## Ambipolar diffusion and the high-level diffusion length

The problems treat one-dimensional transport along $x$ in a uniformly doped, isothermal n-type region. The carriers are nondegenerate, the mobilities $\mu_n,\mu_p$ do not depend on position or carrier density, and $q>0$ is the elementary charge. With $V_T=kT/q$, the Einstein relations are $D_n=V_T\mu_n$ and $D_p=V_T\mu_p$. Current densities are positive along $+x$:

$$J_n=q\mu_n nE+qD_n\frac{\partial n}{\partial x},\qquad J_p=q\mu_p pE-qD_p\frac{\partial p}{\partial x}.$$

The net recombination rate $U$ is the same for both carriers:

$$\frac{\partial n}{\partial t}=\frac1q\frac{\partial J_n}{\partial x}-U,\qquad \frac{\partial p}{\partial t}=-\frac1q\frac{\partial J_p}{\partial x}-U.$$

Quasi-neutrality is imposed as $n-p=N_D$, where $N_D$ is the constant net density of ionized donors. Changes of trapped charge are left out of this balance.

### Problem 1. Eliminating the field

Express $J_p$ and $J_n$ through the total current density $J=J_n+J_p$ and the density gradient. Identify the common diffusion coefficient.

**Solution.** Since $N_D$ is uniform, $\partial n/\partial x=\partial p/\partial x$. Adding the two currents gives

$$J=q(\mu_n n+\mu_p p)E+q(D_n-D_p)\frac{\partial p}{\partial x},$$

and therefore

$$E=\frac{J/q-(D_n-D_p)\,\partial p/\partial x}{\mu_n n+\mu_p p}.$$

Insert this field into $J_p$. The factor multiplying $-q\,\partial p/\partial x$ is

$$D_p+\frac{\mu_p p\,(D_n-D_p)}{\mu_n n+\mu_p p}
=\frac{\mu_n nD_p+\mu_p pD_n}{\mu_n n+\mu_p p}.$$

The Einstein relations turn the numerator into $D_nD_p(n+p)/V_T$ and the denominator into $(D_nn+D_pp)/V_T$. The factor is thus

$$\boxed{D_a=\frac{D_nD_p(n+p)}{D_nn+D_pp}=\frac{n+p}{n/D_p+p/D_n}}$$

and the two currents become

$$J_p=\frac{D_pp}{D_nn+D_pp}J-qD_a\frac{\partial p}{\partial x},\qquad
J_n=\frac{D_nn}{D_nn+D_pp}J+qD_a\frac{\partial p}{\partial x}.$$

The second follows from $J_n=J-J_p$. Both carriers diffuse with the same coefficient $D_a$.

The case $J=0$ shows the mechanism. If $D_n>D_p$ and the density falls along $+x$, then $E>0$. This field drives holes down the gradient and holds electrons back, so that their particle fluxes become equal.

### Problem 2. The ambipolar continuity equation

Derive one equation for $p(x,t)$ and find the condition under which the total current drops out of it.

**Solution.** Subtract the two continuity equations. Since $n-p$ is constant in time, $\partial J/\partial x=0$, and $J$ is uniform. The hole equation then needs the derivative of the hole share of the current:

$$\frac{\partial}{\partial x}\frac{D_pp}{D_nn+D_pp}
=D_p\frac{(D_nn+D_pp)-p(D_n+D_p)}{(D_nn+D_pp)^2}\frac{\partial p}{\partial x}
=\frac{D_nD_p(n-p)}{(D_nn+D_pp)^2}\frac{\partial p}{\partial x}.$$

With $n-p=N_D$ the result is

$$\frac{\partial p}{\partial t}=\frac{\partial}{\partial x}\left(D_a\frac{\partial p}{\partial x}\right)-v\frac{\partial p}{\partial x}-U,\qquad
v=\frac Jq\,\frac{D_nD_pN_D}{(D_nn+D_pp)^2}.$$

In this equation $J$ appears only through the velocity $v$. This velocity is zero for $n=p$, and at fixed $J$ and $N_D$ it falls as $p^{-2}$ when $p\gg N_D$.

### Problem 3. From low to high injection

Let $u=p/N_D$ measure the injection level. Find both limits of $D_a$ and its fractional distance from the high-level limit.

**Solution.** With $p=uN_D$ and $n=(1+u)N_D$,

$$D_a(u)=\frac{D_nD_p(1+2u)}{D_n(1+u)+D_pu}.$$

For $u\to0$ this gives $D_a\to D_p$, the value of the minority carrier. In p-type material $n/p\to0$ at low injection, and the boxed formula gives $D_a\to D_n$, again the minority value. For $u\to\infty$,

$$D_H=\frac{2D_nD_p}{D_n+D_p},\qquad \frac1{D_H}=\frac12\left(\frac1{D_n}+\frac1{D_p}\right).$$

The high-level coefficient is the harmonic mean, in which the slower carrier has the larger weight. Between the limits,

$$\frac{dD_a}{du}=\frac{D_nD_p(D_n-D_p)}{[D_n(1+u)+D_pu]^2},$$

so for $D_n>D_p$ the coefficient rises steadily from $D_p$ to $D_H$. Its fractional distance from the upper limit is

$$1-\frac{D_a}{D_H}=\frac{D_n-D_p}{2\,[D_n+(D_n+D_p)u]}.$$

### Problem 4. Lifetime and diffusion length at high level

Recombination proceeds through a single deep level in steady state, with the Shockley–Read–Hall rate

$$U=\frac{np-n_i^2}{\tau_p(n+n_1)+\tau_n(p+p_1)},\qquad n_1p_1=n_i^2.$$

Here $\tau_p$ and $\tau_n$ are the capture time constants of holes and electrons, and $n_1,p_1$ are the carrier densities when the Fermi level lies at the trap level. Find the lifetime at high injection and the corresponding diffusion length.

**Solution.** Write $n=n_0+\Delta$ and $p=p_0+\Delta$, with equilibrium densities obeying $n_0p_0=n_i^2$. Then $np-n_i^2=\Delta(n_0+p_0+\Delta)$, and the lifetime $\tau=\Delta/U$ is

$$\tau(\Delta)=\frac{\tau_p(n_0+n_1+\Delta)+\tau_n(p_0+p_1+\Delta)}{n_0+p_0+\Delta}.$$

Separating the constant part gives

$$\tau(\Delta)=\tau_p+\tau_n+\frac{\tau_p(n_1-p_0)+\tau_n(p_1-n_0)}{n_0+p_0+\Delta}.$$

The last term vanishes as $\Delta\to\infty$, which leaves

$$\tau_{HL}=\tau_p+\tau_n.$$

At high level $n=p$, $v=0$, $D_a=D_H$ and $U=p/\tau_{HL}$. The steady-state equation of Problem 2 becomes

$$D_H\frac{d^2p}{dx^2}=\frac p{\tau_{HL}}.$$

Its independent solutions are $e^{\pm x/L_a}$ with

$$\boxed{L_a=\sqrt{D_H\tau_{HL}}=\sqrt{\frac{2D_nD_p}{D_n+D_p}(\tau_n+\tau_p)}}$$

### Problem 5. The plasma in a p-i-n base

The base extends from the p⁺ contact layer at $x=-d$ to the n⁺ layer at $x=+d$. The end layers are ideal: $J_n(-d)=0$ and $J_p(d)=0$. Find $p(x)$ at high level for forward current density $J>0$, and locate its minimum for $D_n>D_p$.

**Solution.** For $n=p$ the hole and electron shares of $J$ in Problem 1 are $D_p/(D_n+D_p)$ and $D_n/(D_n+D_p)$. Dividing each by $qD_H$ converts the end conditions into slopes:

$$p'(d)=\frac{J}{2qD_n},\qquad p'(-d)=-\frac{J}{2qD_p}.$$

Insert $p=A\cosh(x/L_a)+C\sinh(x/L_a)$. The difference and the sum of the slopes give

$$\frac{2A}{L_a}\sinh\frac d{L_a}=\frac J{qD_H},\qquad
\frac{2C}{L_a}\cosh\frac d{L_a}=-\frac{J}{qD_H}\,B,\qquad B=\frac{D_n-D_p}{D_n+D_p}.$$

Using $L_a/D_H=\tau_{HL}/L_a$,

$$p(x)=\frac{J\tau_{HL}}{2qL_a}\left[\frac{\cosh(x/L_a)}{\sinh(d/L_a)}-B\,\frac{\sinh(x/L_a)}{\cosh(d/L_a)}\right].$$

The odd term integrates to zero, and the even term gives $q\int_{-d}^{d}p\,dx=J\tau_{HL}$. The mean density is therefore $J\tau_{HL}/(2qd)$.

Setting $p'=0$ yields

$$\tanh\frac{x_0}{L_a}=B\tanh\frac d{L_a},\qquad
p_{\min}=\frac{J\tau_{HL}}{2qL_a}\sqrt{\frac1{\sinh^2(d/L_a)}-\frac{B^2}{\cosh^2(d/L_a)}}.$$

Since $0<B<1$, the point $x_0$ lies between the centre and the n⁺ side. There $p>0$, so $p''=p/L_a^2>0$ and the point is a minimum.

### Problem 6. A 4H-SiC p-i-n diode at 450 K

A model 4H-SiC diode has base width $2d=$ 100 µm and net donor density 2 × 10¹⁴ cm⁻³. It carries 50 A/cm² at 450 K. Phonon scattering is represented by

$$\mu_i(T)=\mu_i(T_0)\left(\frac T{T_0}\right)^{-a_i},\qquad i=n,p,$$

with $T_0=$ 300 K. The following parameters are assumed:

- mobilities at $T_0$: 900 cm²/(V s) for electrons and 120 cm²/(V s) for holes;
- exponents: $a_n=$ 2.4 and $a_p=$ 2.2;
- capture time constants at 450 K: $\tau_p=$ 500 ns and $\tau_n=$ 1500 ns;
- a trap level 0.65 eV below the conduction band;
- effective densities of states at 450 K: 3 × 10¹⁹ cm⁻³ in the conduction band and 5 × 10¹⁹ cm⁻³ in the valence band.

The band gap is 3.26 eV (compiled value, Daiki Deguchi 2016, temperature not stated), and the model uses it at 450 K. Find $D_H$, $L_a$ and the plasma density, and test the high-level premises.

**Solution.** The mobility law and the Einstein relations, with $V_T=$ 38.8 mV, give:

| Quantity | Electrons | Holes |
|---|---|---|
| Mobility, cm²/(V s) | 340 | 49.2 |
| Diffusion coefficient, cm²/s | 13.2 | 1.91 |

The harmonic mean is $D_H=$ 3.33 cm²/s. The hole term supplies 87.4 % of $1/D_H$. With $\tau_{HL}=$ 2000 ns,

$L_a=\sqrt{D_H\tau_{HL}}=$ **25.8 µm**.

Thus $d/L_a=$ 1.94, and the solution of Problem 5 gives:

| Place in the base | Density, cm⁻³ |
|---|---|
| p⁺ end | 2.13 × 10¹⁷ |
| Minimum, at $x_0=$ 23.3 µm | 2.48 × 10¹⁶ |
| n⁺ end | 3.94 × 10¹⁶ |
| Mean | 6.24 × 10¹⁶ |

**Test of the premises.** The minimum is the most demanding place: the fractional distance of $D_a$ from $D_H$, the velocity $v$ and the deviation of $\tau$ from $\tau_{HL}$ all shrink in magnitude as the density rises. The trap densities follow from

$$n_1=N_Ce^{-E_T/kT},\qquad p_1=N_Ve^{-(E_g-E_T)/kT},$$

where $E_T$ is the depth below the conduction band. They give $n_1=$ 1.58 × 10¹² cm⁻³ and $p_1=$ 2.94 × 10⁻¹⁰ cm⁻³. At $p=p_{\min}$, with $\Delta=p_{\min}$ in the lifetime formula,

- $1-D_a/D_H=$ 0.30 %;
- $1-\tau/\tau_{HL}=$ 0.60 %;
- $vL_a/D_H=$ 0.85 %, which compares drift with diffusion over one diffusion length.

Each is below one fiftieth, so the computed plasma is consistent with the high-level premises to that level.

The solution $p(x)$ of Problem 5 is plotted here for this diode, from the p⁺ end on the left to the n⁺ end on the right, at 450 K and 50 A/cm² with $L_a=$ 25.8 µm and $\tau_{HL}=$ 2000 ns. The even term alone, drawn with the same $L_a$, is symmetric about the centre. The odd term, which comes from the unequal diffusion coefficients, raises the density on the p⁺ side, lowers it on the n⁺ side and moves the minimum to $x_0$.

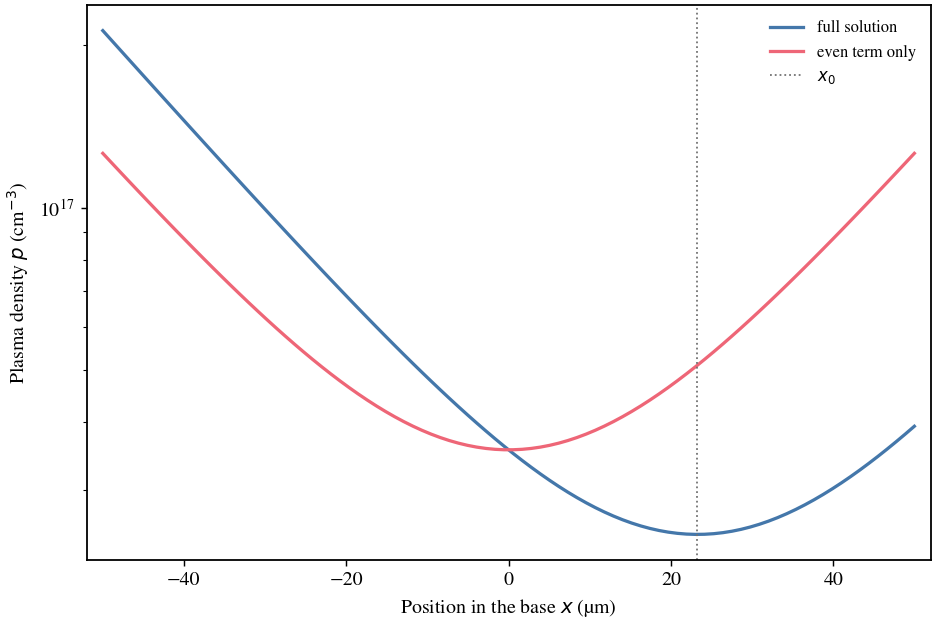

**Comparison with low injection.** For $\Delta\to0$ the same model gives a lifetime of 504 ns and the diffusion coefficient $D_p$. The minority-carrier diffusion length is then 9.80 µm. High injection lengthens it by a factor of 2.63, through the larger diffusion coefficient and the longer lifetime together.

**Effect of the phonon-reduced mobilities.** Since $D_i=V_T\mu_i\propto T^{1-a_i}$ and both exponents exceed 1, both diffusion coefficients fall with temperature, and so does their harmonic mean. With the time constants held fixed, $L_a$ falls from 33.1 µm at 300 K to 25.8 µm at 450 K.